\section*{Interface shift from plain upwind reinitialisation of a copper polishing front}

\subsection*{Problem}

A wide copper line recesses below the surrounding dielectric during overpolish, and a one-dimensional level-set model tracks the depth $s(t)$ of its surface. The coordinate $x$ points down into the copper. The dielectric surface is held fixed at $x=0$, and $s(0)=0$. The removal rate is proportional to the pad pressure (Preston's law), and the pad is a linear spring that loses contact at the depth $L$. The rate at depth $x$ is then
\begin{equation}
V(x)=V_0\left(1-\frac{x}{L}\right)=\frac{L-x}{T},\qquad T=\frac{L}{V_0}.
\label{eq:rate}
\end{equation}
Take the assumed values $V_0=5.5$ nm/s and $L=55$ nm. All results below belong to this model and not to a measured copper process.

The level-set function $\phi$ has the unit of length and is negative above the surface and positive in the copper. It starts as $\phi=x$ and obeys
\begin{equation}
\frac{\partial\phi}{\partial t}+V(x)\,\frac{\partial\phi}{\partial x}=0 .
\label{eq:transport}
\end{equation}
It is stored at nodes $x_j=jh$ with $h=20$ nm. Cell $j$ lies between $x_j$ and $x_{j+1}$ and has the centre $c_j=(j+\tfrac12)h$. The front is located by linear interpolation between the two nodes where $\phi$ changes sign. Equation~\eqref{eq:rate} is evaluated at every node, including those deeper than $L$, where it serves as a linear extension and is negative. The one-sided differences are
\begin{equation}
D^-\phi_j=\frac{\phi_j-\phi_{j-1}}{h},\qquad D^+\phi_j=\frac{\phi_{j+1}-\phi_j}{h}.
\end{equation}
At the two ends of the grid, which enclose the front, the missing difference is replaced by the available one.

The polish lasts 48 s, in steps of $\Delta t=0.6$ s. Each step first advances Eq.~\eqref{eq:transport} by the forward Euler method with the upwind difference. It then reinitialises $\phi$ towards a signed distance by iterating the Godunov upwind scheme for $\partial\phi/\partial\tau+S\,(|\partial\phi/\partial x|-1)=0$ to convergence:
\begin{equation}
\phi_j^{(k+1)}=\phi_j^{(k)}-\Delta\tau\,S_j\left[\max\left(S_jD^-\phi_j^{(k)},\,-S_jD^+\phi_j^{(k)},\,0\right)-1\right].
\label{eq:scheme}
\end{equation}
Here $k$ counts the iterations, and all nodes are updated simultaneously. The sharp sign $S_j=\mathrm{sign}\,\phi_j^{(0)}$ is taken from the transported profile and frozen during the iteration. The pseudo-time step $\Delta\tau$ is a length, with $\lambda=\Delta\tau/h=0.25$.

\begin{enumerate}
\item[(a)] A linear profile of slope $g>0$ crosses zero at the fraction $q$ of a cell, with $0<q<1$. Find the fraction $q'$ after reinitialisation, and the condition for the front to stay in its cell.
\item[(b)] Evaluate the shift in the first polishing step.
\item[(c)] Find the final recess. Compare it with the solution of the continuous model and with the result of transport without reinitialisation.
\item[(d)] Find what remains of the error as $\Delta t\to0$, and how it depends on $h$.
\item[(e)] Modify the reinitialisation so that it leaves the front in place.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The shift in one reinitialisation}

For this part, number the nodes so that the front lies between nodes 0 and 1. The starting values and the slope in cell $j$ are
\begin{equation}
\phi_j^{(0)}=gh\,(j-q),\qquad G_j^{(k)}=\frac{\phi_{j+1}^{(k)}-\phi_j^{(k)}}{h}.
\end{equation}
The sign is $S_j=+1$ for $j\ge1$ and $S_j=-1$ for $j\le0$. As long as all slopes are positive, the maximum in Eq.~\eqref{eq:scheme} selects $D^-$ at the positive nodes and $D^+$ at the negative ones. Each node thus uses its neighbour in the direction of the front:
\begin{equation}
\phi_j^{(k+1)}=
\begin{cases}
\phi_j^{(k)}-\lambda h\,\bigl(G_{j-1}^{(k)}-1\bigr), & j\ge1,\\[4pt]
\phi_j^{(k)}+\lambda h\,\bigl(G_{j}^{(k)}-1\bigr), & j\le0.
\end{cases}
\label{eq:nodes}
\end{equation}
Subtracting the updates of neighbouring nodes gives
\begin{equation}
G_j^{(k+1)}=
\begin{cases}
(1-\lambda)\,G_j^{(k)}+\lambda\,G_{j-1}^{(k)}, & j\ge1,\\[4pt]
(1-2\lambda)\,G_0^{(k)}+2\lambda, & j=0,\\[4pt]
(1-\lambda)\,G_j^{(k)}+\lambda\,G_{j+1}^{(k)}, & j\le-1.
\end{cases}
\label{eq:slopes}
\end{equation}
For $0<\lambda\le\tfrac12$, each new slope is a weighted mean of positive numbers. The slopes therefore stay positive, and Eq.~\eqref{eq:nodes} holds at every iteration. The recurrence for the cell of the front is closed and has the solution
\begin{equation}
G_0^{(k)}=1+(g-1)(1-2\lambda)^k ,
\label{eq:G0}
\end{equation}
which tends to 1. Every other slope relaxes towards that of its inner neighbour, so by induction outwards all slopes tend to 1. The converged profile is a straight line of unit slope, and it remains to find its zero.

Nodes 0 and 1 both use the slope $G_0$, with opposite signs. By Eq.~\eqref{eq:nodes}, one gains what the other loses, and their sum is conserved:
\begin{equation}
\phi_0^{(k)}+\phi_1^{(k)}=gh\,(1-2q).
\label{eq:sum}
\end{equation}
A line of slope $G_0^{(k)}$ with its zero at the fraction $q_k$ has the sum $G_0^{(k)}h\,(1-2q_k)$ at these nodes. Equating the two sums gives
\begin{equation}
q_k=\frac12+\frac{g}{G_0^{(k)}}\left(q-\frac12\right).
\label{eq:qk}
\end{equation}
In the limit $G_0^{(k)}\to1$, the new fraction and the displacement $\delta$ of the front are
\begin{equation}
q'=\frac12+g\left(q-\frac12\right),\qquad
\delta=(q'-q)\,h=(g-1)\left(q-\frac12\right)h .
\label{eq:shift}
\end{equation}

Half the conserved sum is the interpolated value of $\phi$ at the cell centre. The scheme therefore corrects the slope by turning the line about its value at the centre, and the zero moves unless $q=\tfrac12$ or $g=1$. A steep profile, $g>1$, pushes the front away from the centre, and a flat one, $g<1$, pulls it towards the centre. Since $\lambda$ does not appear in Eq.~\eqref{eq:shift}, a smaller pseudo-time step leaves the converged shift unchanged.

The front stays in its cell when $0<q'<1$, that is, when
\begin{equation}
g\,|2q-1|<1 .
\label{eq:cond}
\end{equation}
Because $G_0^{(k)}$ lies between $g$ and 1, every $q_k$ lies between $q$ and $q'$. Under condition~\eqref{eq:cond} no node changes sign, so the result is the same if $S_j$ is re-evaluated at each iteration. If the condition fails, node 0 or node 1 reaches or crosses zero. With the frozen sign the derivation still applies, and Eq.~\eqref{eq:shift} then gives a zero on or beyond the boundary of the cell.

\subsubsection*{(b) The first polishing step}

Let the profile after $n$ steps be $\phi=a\,(x-s_n)$, with $a>0$. Both one-sided differences of this line equal $a$. With $\varepsilon=\Delta t/T$, the transport step gives
\begin{equation}
\phi_j^{*}=a\left[x_j-s_n-\varepsilon\,(L-x_j)\right]=a\,(1+\varepsilon)\,(x_j-s^{*}),
\qquad s^{*}=\frac{s_n+\varepsilon L}{1+\varepsilon}.
\label{eq:step}
\end{equation}
The profile remains linear but steepens, because the removal rate falls with depth. The initial profile and every reinitialised profile have $a=1$, so each reinitialisation starts from the same slope $g=1+\varepsilon$. The data give
\begin{equation}
T=\frac{55\ \mathrm{nm}}{5.5\ \mathrm{nm/s}}=10\ \mathrm{s},\qquad
\varepsilon=0.060,\qquad g=1.06.
\end{equation}

Starting from $s_0=0$, transport puts the front at $s^{*}=3.113$ nm, which is the fraction $q=0.1557$ of cell 0. Condition~\eqref{eq:cond} is met, since $g|2q-1|=0.730$. Equation~\eqref{eq:shift} gives
\begin{equation}
q'=0.1350,\qquad s_1=q'h=2.700\ \mathrm{nm},\qquad \delta=-0.413\ \mathrm{nm}.
\end{equation}
Reinitialisation thus puts back 13.3\,\% of the copper that the transport step removed.

The nodal values confirm Eq.~\eqref{eq:sum}. They change from $-3.30$ nm and $17.90$ nm to $-2.70$ nm and $17.30$ nm, and both pairs add up to 14.60 nm. By Eqs.~\eqref{eq:G0} and~\eqref{eq:qk}, the first iteration alone gives $G_0^{(1)}=1.03$ and $q_1=0.1456$. Stopping there would already produce 48.5\,\% of the converged shift.

\subsubsection*{(c) The final recess}

In the continuous model the front obeys $ds/dt=(L-s)/T$, so
\begin{equation}
s(t)=L\left(1-e^{-t/T}\right).
\label{eq:cont}
\end{equation}
The recess approaches $L$ from below. For transport without reinitialisation, $s_{n+1}=s^{*}$ whatever the slope $a$. Equation~\eqref{eq:step} then gives $L-s_{n+1}=(L-s_n)/(1+\varepsilon)$, and hence
\begin{equation}
s_n^{\mathrm{tr}}=L\left[1-(1+\varepsilon)^{-n}\right],
\label{eq:tr}
\end{equation}
which also stays below $L$.

With reinitialisation, let $s^{*}$ lie inside cell $j$. Multiplied by $h$, Eq.~\eqref{eq:shift} reads $s_{n+1}-c_j=g\,(s^{*}-c_j)$. Inserting $g=1+\varepsilon$ and $s^{*}$ from Eq.~\eqref{eq:step} gives
\begin{equation}
s_{n+1}=s_n+\varepsilon\,(L-c_j)=s_n+\Delta t\,V(c_j).
\label{eq:centre}
\end{equation}
The computed front moves at the removal rate of the cell centre, wherever it lies in the cell.

The cell index can be checked from the result. If the $s_{n+1}$ calculated with $c_j$ lies inside cell $j$, then $s^{*}$ lies there too, because $g>1$ places it no farther from the centre. Condition~\eqref{eq:cond} is then met as well. Applying Eq.~\eqref{eq:centre} to the 80 steps of the polish gives the following sequence.

\begin{center}
\begin{tabular}{cccccc}
\hline
Cell & Centre & Advance per step & Steps & First $s_n$ & Last $s_n$\\
 & (nm) & (nm) & & (nm) & (nm)\\
\hline
0 & 10 & 2.70 & 7 & 2.70 & 18.90\\
1 & 30 & 1.50 & 14 & 20.40 & 39.90\\
2 & 50 & 0.30 & 59 & 40.20 & 57.60\\
\hline
\end{tabular}
\end{center}

In each row the first and last positions lie inside the cell, so condition~\eqref{eq:cond} holds at every step of this run. The three descriptions of the recess compare as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
Step & Time & Continuous & Transport alone & Reinitialised\\
 & (s) & (nm) & (nm) & (nm)\\
\hline
7 & 4.2 & 18.86 & 18.42 & 18.90\\
21 & 12.6 & 39.40 & 38.82 & 39.90\\
40 & 24.0 & 50.01 & 49.65 & 45.60\\
80 & 48.0 & 54.55 & 54.48 & 57.60\\
\hline
\end{tabular}
\end{center}

Halfway through the polish, the reinitialised front lags the continuous solution by 4.41 nm. It then keeps its constant speed while the continuous front slows down. At step 72, or $t=43.2$ s, it passes the depth $L$ at which the pad loses contact.

Applying Eq.~\eqref{eq:centre} step by step gives the reinitialised recess in the figure, plotted against time with Eqs.~\eqref{eq:cont} and~\eqref{eq:tr} for $h=20$ nm and $\Delta t=0.6$ s. It consists of three straight segments, one for each cell, and the last of them crosses the depth $L=55$ nm. The continuous solution and transport alone stay close together and level off below that depth.

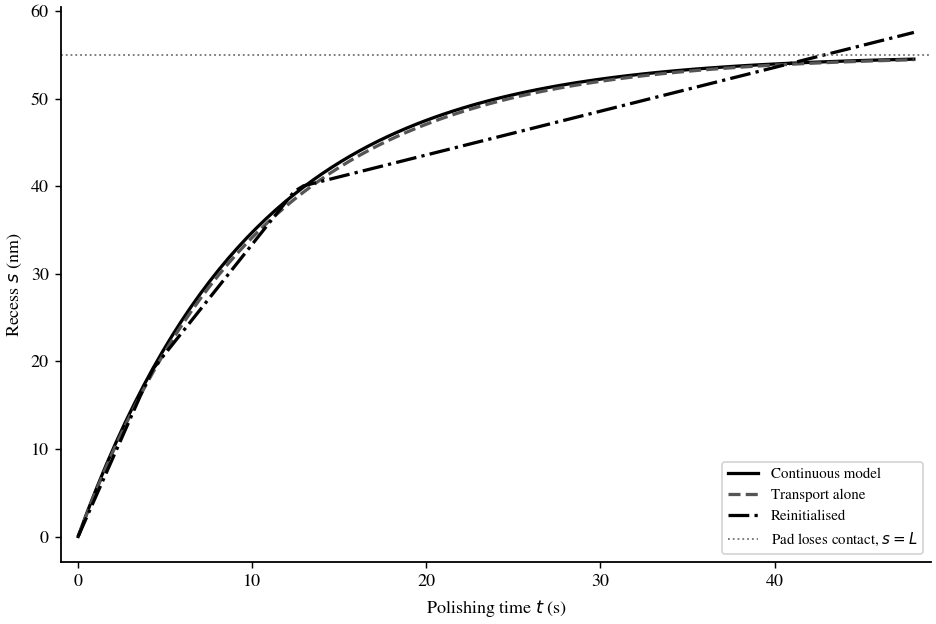

The final computed recess is 57.60 nm, which is 2.60 nm deeper than the pad can reach. Its error against Eq.~\eqref{eq:cont} has two parts. Time stepping contributes $-0.067$ nm, the difference between Eqs.~\eqref{eq:tr} and~\eqref{eq:cont}. Reinitialisation contributes the larger part, $+3.12$ nm.

\subsubsection*{(d) Refining the time step and the grid}

The shift per step is proportional to $g-1=\Delta t/T$, but the number of steps is proportional to $1/\Delta t$. The shifts therefore act as a spurious velocity
\begin{equation}
\frac{\delta}{\Delta t}=\left(q-\frac12\right)\frac{h}{T},
\label{eq:spur}
\end{equation}
in which the time step has cancelled. Its magnitude is bounded by $h/(2T)=1$ nm/s. The model's removal rate drops below this bound once the front is within $h/2$ of $L$.

Now let $\Delta t\to0$, keeping the sign frozen and taking time steps that do not put $s^{*}$ on a node. Equation~\eqref{eq:centre} becomes $ds/dt=V(c_j)$ inside cell $j$. For a cell that lies wholly above the depth $L$, the computed crossing time $t_{\mathrm{grid}}$ and that of the continuous model $t_{\mathrm{cont}}$ are
\begin{equation}
t_{\mathrm{grid}}=\frac{Th}{L-c_j}=2Tu,\qquad
t_{\mathrm{cont}}=\int_{x_j}^{x_{j+1}}\frac{T\,dx}{L-x}=2T\,\mathrm{artanh}\,u,
\qquad u=\frac{h}{2(L-c_j)} .
\end{equation}
Their ratio is
\begin{equation}
\frac{t_{\mathrm{cont}}}{t_{\mathrm{grid}}}=\frac{\mathrm{artanh}\,u}{u}=1+\frac{u^2}{3}+O(u^4).
\end{equation}
The backward shifts in the first half of the cell and the forward shifts in the second half thus cancel to first order in $u$. At a fixed distance from $L$, the relative error of the crossing time is of second order in $h$.

For cell 0 the computed time is 4.44 s, against 4.52 s in the continuous model. For cell 1 it is 8.00 s, against 8.47 s. The computed front therefore enters cell 2 at 12.44 s and continues at $V(c_2)=0.500$ nm/s. At the end of the polish it stands at
\begin{equation}
s=2h+V(c_2)\,\bigl(48\ \mathrm{s}-12.44\ \mathrm{s}\bigr)=57.78\ \mathrm{nm},
\end{equation}
so the overshoot beyond $L$ survives a vanishing time step.

For a longer polish, the limiting speed is positive in cells with $c_j<L$ and negative in cells with $c_j>L$. Provided that $L$ does not coincide with a cell centre, the front comes to rest at the node between these two groups, which is the node nearest to $L$. The saturated recess is thus rounded to the grid, with an error bounded by $h/2$, a bound of first order in $h$. Here the front stops at 60 nm after 52.4 s, too deep by 5 nm.

\subsubsection*{(e) Keeping the front in place}

The interpolated front lies at $q=-\phi_0/(\phi_1-\phi_0)$, with the nodes numbered as in part (a). It is fixed by the ratio of the two values, whereas Eq.~\eqref{eq:scheme} conserves their sum. To preserve the ratio, rescale this pair before the iteration starts:
\begin{equation}
\phi_0\to\frac{\phi_0}{g}=-qh,\qquad
\phi_1\to\frac{\phi_1}{g}=(1-q)\,h,\qquad
g=\frac{\phi_1-\phi_0}{h},
\label{eq:fix}
\end{equation}
where $g$ is evaluated from the transported values. Since $g>1$ in this problem, both values move towards zero and all slopes stay positive. The slope of the pair is now $G_0=1$, so Eq.~\eqref{eq:nodes} leaves both values unchanged, while Eq.~\eqref{eq:slopes} brings the remaining slopes to 1.

The converged profile is $\phi=x-s^{*}$, and the front follows Eq.~\eqref{eq:tr}. On the same grid and with the same time step, the final recess becomes 54.48 nm, against 54.55 nm for the continuous model and 57.60 nm with plain upwind reinitialisation.